Dear colleague,

A Kramers doublet built from the states with |M| = 3/2, 9/2, 15/2 at a site of symmetry D3d has no transverse g factor. On the pyrochlore lattice its nearest-neighbour interaction has four constants, which one rotation of the pseudospin reduces to the three of an XYZ model. I derive these statements for you from four premises and then evaluate them for a model of Sm₂Ti₂O₇.

1. Premises and conventions

(a) Each ion stays within one multiplet of definite parity and half-integer angular momentum J ≥ 3/2, with Landé factor gJ. Angular momenta are in units of ħ. The eigenstates |M⟩ of Jz have Condon–Shortley phases, so that with J± = Jx ± iJy

J±|M⟩ = √[J(J+1) − M(M±1)] |M±1⟩.   (1)

Thus Jx and Jz are real matrices and Jy is imaginary. A magnetic field B couples to the ion through gJ μB B·J, where μB is the Bohr magneton.

(b) The crystal field Hcf is invariant under time reversal and under D3d. I put the local z axis along the threefold axis and the local y axis along one of the twofold axes. The group is generated by these two rotations and the inversion. The inversion multiplies all states of the multiplet by the same sign, so it leaves the operators within the multiplet unchanged.

(c) The lowest level of Hcf is twofold and is made of states whose M is an odd multiple of 3/2. The Zeeman energy and the interaction between ions are treated in first-order degenerate perturbation theory, that is, they are replaced by their projections on these doublets.

(d) The ions occupy the pyrochlore lattice defined in section 5 and interact in nearest-neighbour pairs. The interaction is invariant under time reversal and under the space group. It may contain multipoles of any rank.

2. The doublet

The threefold and twofold rotations are represented by

C = exp(−2πiJz/3),   U = exp(−iπJy),

and act on the basis as

C|M⟩ = exp(−2πiM/3)|M⟩,   U|M⟩ = (−1)^(J−M) |−M⟩.   (2)

The rotation U reverses Jx and Jz and keeps Jy. It is a real orthogonal matrix, and U² = −1 because J is a half-integer. Its transpose is therefore −U, and ⟨v|U|v⟩ = 0 for any real vector |v⟩.

Let κ denote complex conjugation in the basis |M⟩. It reverses Jy and keeps Jx and Jz. The antiunitary operator

Θ = Uκ   (3)

then reverses all three components of J, and I take it as time reversal. Since Hcf commutes with both U and Θ, it commutes with κ. With my choice of axes the crystal field is a real matrix.

By (2), the half-integer values of M fall into three classes. With n an integer, C has the eigenvalue −1 for M = 3/2 + 3n, the eigenvalue exp(−iπ/3) for M = 1/2 + 3n, and the eigenvalue exp(iπ/3) for M = −1/2 + 3n. The crystal field commutes with C and so does not mix the classes. Reversing M exchanges the last two classes, but it maps the first onto itself, because −3/2 = 3/2 − 3. The first class consists of M = ±3/2, ±9/2, ±15/2 and so on, as far as J allows.

If |v⟩ is a real eigenvector of Hcf in the first class, then U|v⟩ = Θ|v⟩ is an orthogonal eigenvector of the same energy in the same class. This is the Kramers pair of premise (c). Its projector P is real and commutes with C, U and Θ. Both partners have the same eigenvalue of C, so

CP = PC = −P.   (4)

3. The g factors

The operators J± change M by ±1, so (2) gives CJ±C⁻¹ = exp(∓2πi/3) J±. Project this relation on the doublet. On the left, (4) replaces C and C⁻¹ each by −1, and the two signs cancel:

PJ±P = exp(∓2πi/3) PJ±P.

The phase factor differs from 1, and hence

PJxP = PJyP = 0.   (5)

This holds whatever the amplitudes of the different M in the doublet are.

Since P is real, the doublet has a real orthonormal basis, in which PJzP is a real symmetric 2 × 2 matrix. Let |+⟩ be a real normalized eigenvector belonging to its larger eigenvalue m, and define its partner by

|+⟩ = Σ c(M)|M⟩,   |−⟩ = U|+⟩.   (6)

The amplitudes c(M) are real, and m = Σ M c(M)². The state |−⟩ is real and orthogonal to |+⟩. Because U commutes with P and reverses Jz, it is an eigenvector of PJzP with eigenvalue −m, so m ≥ 0. I define the pseudospin by

τx = (|+⟩⟨−| + |−⟩⟨+|)/2,
τy = i(|−⟩⟨+| − |+⟩⟨−|)/2,
τz = (|+⟩⟨+| − |−⟩⟨−|)/2.   (7)

These are half the Pauli matrices, with [τx, τy] = iτz and its cyclic permutations. Now PJzP = 2mτz, and with (5) the projected Zeeman energy is

HZ = g∥ μB Bz τz,   g∥ = 2gJ m,   g⊥ = 0.   (8)

Here g∥ and g⊥ are the splittings, in units of μB|B|, for a field along and across the threefold axis. If you tilt the field by an angle ϑ from that axis, the splitting of a single ion is g∥ μB |B cos ϑ|.

4. How the pseudospin transforms

By (4), C is a multiple of the unit matrix within the doublet, so it leaves all three components of τ unchanged. From (6) and U² = −1 we have U|+⟩ = |−⟩ and U|−⟩ = −|+⟩. Inserting these in (7) shows that U reverses τx and τz and keeps τy. The conjugation κ keeps the real matrices τx and τz and reverses the imaginary τy. With (3), the rules are

C: (τx, τy, τz) → (τx, τy, τz),
U: (τx, τy, τz) → (−τx, τy, −τz),
Θ: (τx, τy, τz) → (−τx, −τy, −τz).   (9)

The inversion does nothing to τ. The reflection in the plane normal to y is the product of U and the inversion, so it acts as U does.

Compare these rules with those for Jz and for the two Hermitian operators

Ox = J₊³ + J₋³,   Oy = i(J₊³ − J₋³).   (10)

They are octupoles: J₊³ commutes with J₊ and raises M by 3, so it is the highest component of a tensor of rank 3, and J₋³ is proportional to the lowest. Both are unchanged by C, since the cube of exp(∓2πi/3) is 1. The rotation U sends J± to −J∓, so it reverses Ox and keeps Oy. Time reversal also sends J± to −J∓, but conjugates the factor i as well, so it reverses both. Finally, Jz is kept by C and reversed by U and by Θ.

Thus τx and τz both transform as Jz and Ox, in the representation A2g of D3d, while τy transforms as Oy, in the representation A1g. All are odd under time reversal.

A Hermitian operator on the doublet is a real combination of P and the three τ, and projection preserves its behaviour under C, U and Θ. Matching the signs in (9) gives

PJzP = 2mτz,   POxP = λ₁τx + λ₂τz,   POyP = λ₃τy,   (11)

with real coefficients fixed by the c(M). This is the meaning of the name dipolar-octupolar. In the basis (6), τz carries the whole dipole moment. The component τx has the symmetry of that dipole but does not appear in the projection of J, and τy has a symmetry that no component of J shares.

5. The lattice and its local frames

Write vectors as (u, v, w) along the axes of a cubic cell of edge a. Let R₀ be the identity, and let R₁, R₂, R₃ be the rotations by π about the three cube axes through the origin. The sites are

rₖ = Rₖr₀,   r₀ = (a/8)(1, 1, 1),   k = 0, 1, 2, 3,

together with their translates by integer combinations of (a/2)(0, 1, 1), (a/2)(1, 0, 1) and (a/2)(1, 1, 0). The four rₖ form a tetrahedron about the origin. Inversion through r₀ maps it onto a second tetrahedron sharing that corner. The nearest-neighbour bonds are the edges of these two tetrahedra and of their translates.

The space group is generated by the translations, the Rₖ, the inversion through r₀, the threefold rotation G: (u, v, w) → (w, u, v), and the reflection σ: (u, v, w) → (v, u, w). At r₀ I choose the right-handed frame

x₀ = (1, 1, −2)/√6,   y₀ = (−1, 1, 0)/√2,   z₀ = (1, 1, 1)/√3.   (12)

Then G is the rotation by 2π/3 about z₀, and σ is the reflection in the plane through r₀ normal to y₀. The product of σ and the inversion is the twofold rotation about y₀, so the frame meets premise (b). The frame at rₖ is the image of (12) under Rₖ, and translated sites have parallel frames. At each site i the pseudospin τ(i) is given by (6) and (7) in the local frame, with the same amplitudes c(M).

Let i′ be the image of site i under a generator. There are four cases.

First, the translations and the Rₖ carry local frames into local frames, since the Rₖ form a group. They send τα(i) to τα(i′), where α stands for x, y or z.

Second, the inversion sends rₖ to rₖ + 2(r₀ − rₖ), and 2(r₀ − rₖ) is a lattice translation. The image site therefore has the same frame. As J is an axial vector, τα(i) again goes to τα(i′).

Third, G permutes the cube axes, so GRₖ = RₗG for some l. It carries the frame at rₖ into the frame at rₗ turned by 2π/3 about its own z axis. By (9) that turn does not affect the pseudospin, and once more τα(i) goes to τα(i′).

Fourth, σRₖ = Rₗσ, where the labels 1 and 2 are exchanged and 0 and 3 are kept. Hence σ carries the frame at rₖ into the frame at rₗ reflected in the plane normal to its own y axis. By (9) it sends τy(i) to τy(i′), but τx(i) to −τx(i′) and τz(i) to −τz(i′).

6. The four exchange constants

Take the bond between r₀ and r₃. A Hermitian operator on the two doublets is a real combination of sixteen operators: the identity, the six single components of τ(0) and τ(3), and nine products. The six single components are odd under time reversal and are excluded by premise (d). Dropping the constant, we have

H₀₃ = Σ Kαβ τα(0)τβ(3),   (13)

summed over α and β, with nine real coefficients.

The reflection σ leaves both sites in place and reverses τx and τz on each. A product with one factor τy and one factor τx or τz changes sign, so invariance requires

Kxy = Kyx = Kyz = Kzy = 0.

The rotation R₃ exchanges the two sites and keeps the component labels, so it requires Kαβ = Kβα. The remaining condition is therefore Kxz = Kzx. Four constants are left: Kxz and the three diagonal elements, which I call Kx, Ky and Kz.

The rotation G carries the bond 03 into 01 and then 02. The rotation R₁ carries it into 12, from which G produces 23 and 31. The inversion and the translations then reach all other bonds. None of these operations changes a component label or a sign, so each bond has the same four constants:

H = Σ⟨ij⟩ [Kx τx(i)τx(j) + Ky τy(i)τy(j) + Kz τz(i)τz(j) + Kxz (τx(i)τz(j) + τz(i)τx(j))].   (14)

The sum counts each nearest-neighbour bond once.

Conversely, (14) is invariant for any values of the four constants. The generators of the first three cases permute the bonds, and σ in addition supplies two minus signs or none to each term. Symmetry therefore imposes no further relation among Kx, Ky, Kz and Kxz.

7. Rotation to the XYZ model

Introduce new components, with the same angle t at all sites:

τ′x = τx cos t + τz sin t,   τ′y = τy,   τ′z = −τx sin t + τz cos t.   (15)

This is the unitary transformation τ′α = VταV† with V = exp(itτy), so the τ′ obey the same commutation rules as the τ. It mixes two components of the same symmetry, so the rules (9) hold for the τ′ too. The inverse relations are

τx = τ′x cos t − τ′z sin t,   τz = τ′x sin t + τ′z cos t.   (16)

Insert (16) in (14) and collect terms. The Hamiltonian keeps its form, with K′y = Ky and

K′x = Kx cos²t + Kz sin²t + 2Kxz sin t cos t,
K′z = Kx sin²t + Kz cos²t − 2Kxz sin t cos t,
K′xz = Kxz (cos²t − sin²t) − (Kx − Kz) sin t cos t.

With K₀ = (Kx + Kz)/2 and δ = (Kx − Kz)/2, the double-angle formulas turn these into

K′x = K₀ + δ cos 2t + Kxz sin 2t,
K′z = K₀ − δ cos 2t − Kxz sin 2t,
K′xz = Kxz cos 2t − δ sin 2t.   (17)

The mixed term vanishes when

tan 2t = 2Kxz/(Kx − Kz).   (18)

Adding π/2 to t gives another solution, with K′x and K′z interchanged. For δ ≠ 0 I take the branch |t| < π/4. Writing ρ = √(δ² + Kxz²), this branch has cos 2t = |δ|/ρ and sin 2t = sgn(δ) Kxz/ρ, so that

K′x = K₀ + sgn(δ) ρ,   K′z = K₀ − sgn(δ) ρ.   (19)

For δ = 0 take t = π/4, which gives K′x = K₀ + Kxz and K′z = K₀ − Kxz. In either case

H = Σ⟨ij⟩ [K′x τ′x(i)τ′x(j) + K′y τ′y(i)τ′y(j) + K′z τ′z(i)τ′z(j)].   (20)

This is the XYZ model, with the same three constants on each bond. By (8) and (16), the coupling to a field becomes

HZ = g∥ μB Σᵢ (B·zᵢ) [τ′z(i) cos t + τ′x(i) sin t],   (21)

where zᵢ is the local threefold axis. At given K′x, K′y and K′z the zero-field spectrum is independent of t, and so is the zero-field heat capacity. The angle enters through (21), which says how the dipole moment is shared between τ′z and τ′x.

8. The angle in the spectrum of one pair

To see how you could read off t, keep the single bond 03 of (20) as an isolated pair. The state |s⟩ = (|+−⟩ − |−+⟩)/√2 is annihilated by each component of τ(0) + τ(3), and hence of τ′(0) + τ′(3). Since the square of each component is 1/4, each product τ′α(0)τ′α(3) has the eigenvalue −1/4 on |s⟩. Its energy is −(K′x + K′y + K′z)/4.

The three states |α⟩ = 2τ′α(0)|s⟩ complete an orthonormal basis. The operator τ′α(0) commutes with the α term of the Hamiltonian and anticommutes with the other two, so on |α⟩ those two products have the eigenvalue +1/4. Measured from |s⟩, the energies are

Ex = (K′y + K′z)/2,   Ey = (K′x + K′z)/2,   Ez = (K′x + K′y)/2.   (22)

Now apply (21) to |s⟩ and use τ′α(3)|s⟩ = −τ′α(0)|s⟩:

HZ|s⟩ = (g∥ μB/2) B·(z₀ − z₃) (cos t |z⟩ + sin t |x⟩).   (23)

The vector z₀ − z₃ = (2, 2, 0)/√3 lies along the bond. By the golden rule, a weak oscillating field with a component along the bond drives two transitions out of |s⟩, at the energies Ez and Ex. Their squared matrix elements have the relative weights cos²t and sin²t, whose ratio gives |t|. The transition to |y⟩ has zero matrix element, because τ′y is absent from (21).

9. A model of Sm₂Ti₂O₇

I model the samarium sublattice by assuming Sm³⁺ ions of configuration 4f⁵, in Russell–Saunders coupling, that satisfy premises (a) to (d). The crystal-field and exchange constants below are assumed as well, so the results are those of the model and not measured properties of the compound.

Hund's rules give S = 5/2, L = 5 and J = L − S = 5/2. With the spin g factor taken as 2, the Landé formula gives

gJ = 1 + [J(J+1) + S(S+1) − L(L+1)]/[2J(J+1)] = 2/7.

For J = 5/2 the first class of section 2 contains just M = ±3/2. These two states therefore form a doublet in any crystal field allowed by premise (b). I take

Hcf = b₀(Jz² − 9/4)² + (b₃/4)(JzOx + OxJz),

which is allowed because Jz and Ox are both kept by C and both reversed by U and Θ. The second term has matrix elements proportional to the sum of the two values of M, so it does not connect 3/2 with −3/2, and the doublet has zero energy. The pairs M = (5/2, −1/2) and (−5/2, 1/2) form 2 × 2 blocks with diagonal elements 16b₀ and 4b₀ and off-diagonal elements ±3√10 b₃. The lower eigenvalue of each block is

Δ = 10b₀ − √[(6b₀)² + 10(3b₃)²].

For assumed values b₀ = 5 meV and b₃ = 0.5 meV, Δ = 19.6 meV. This is positive, so the M = ±3/2 doublet lies lowest, as premise (c) requires.

Equations (2) and (6) give |+⟩ = |3/2⟩ and |−⟩ = −|−3/2⟩, so m = 3/2. From (1), ⟨3/2|J₊³|−3/2⟩ = √8 × 3 × √8 = 24. The operator equivalents (11) are then

PJzP = 3τz,   POxP = −48τx,   POyP = 48τy.

The g factors are g∥ = 6/7 = 0.857 and g⊥ = 0, and the moment along the local axis has the magnitude g∥μB/2 = 0.429 μB. A field of 1 T splits the doublet of a single ion by 0.0496 meV when it lies along that axis, and gives no first-order splitting when it lies across it.

For the exchange I assume Kx = 0.02 meV, Ky = 0.03 meV, Kz = 0.08 meV and Kxz = 0.02 meV. Equation (18) gives tan 2t = −0.667, so t = −16.8°. Here δ is negative, and (19) gives the XYZ constants

K′x = 0.0139 meV,   K′y = 0.03 meV,   K′z = 0.0861 meV.

All three energies (22) are positive, so |s⟩ is the ground state of the isolated pair. The level |y⟩ lies at 0.0500 meV and is not reached from |s⟩ by the field. You would find one line at Ez = 0.0220 meV, or 5.31 GHz, with weight cos²t = 0.916, and a second at Ex = 0.0580 meV, or 14.0 GHz, with weight sin²t = 0.084.

The relative weights cos²t and sin²t of the two lines are plotted against Kxz, with Kx = 0.02 meV and Kz = 0.08 meV held fixed; they do not depend on Ky. At Kxz = 0 the whole dipole moment lies in τ′z, and you would see only the line at Ez. As Kxz grows, the line at Ex takes weight from it but remains the weaker one, since on the branch I have chosen |t| stays below π/4.

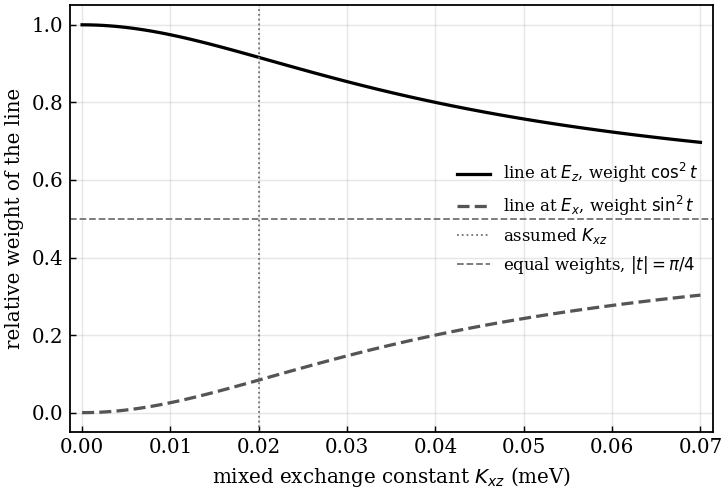

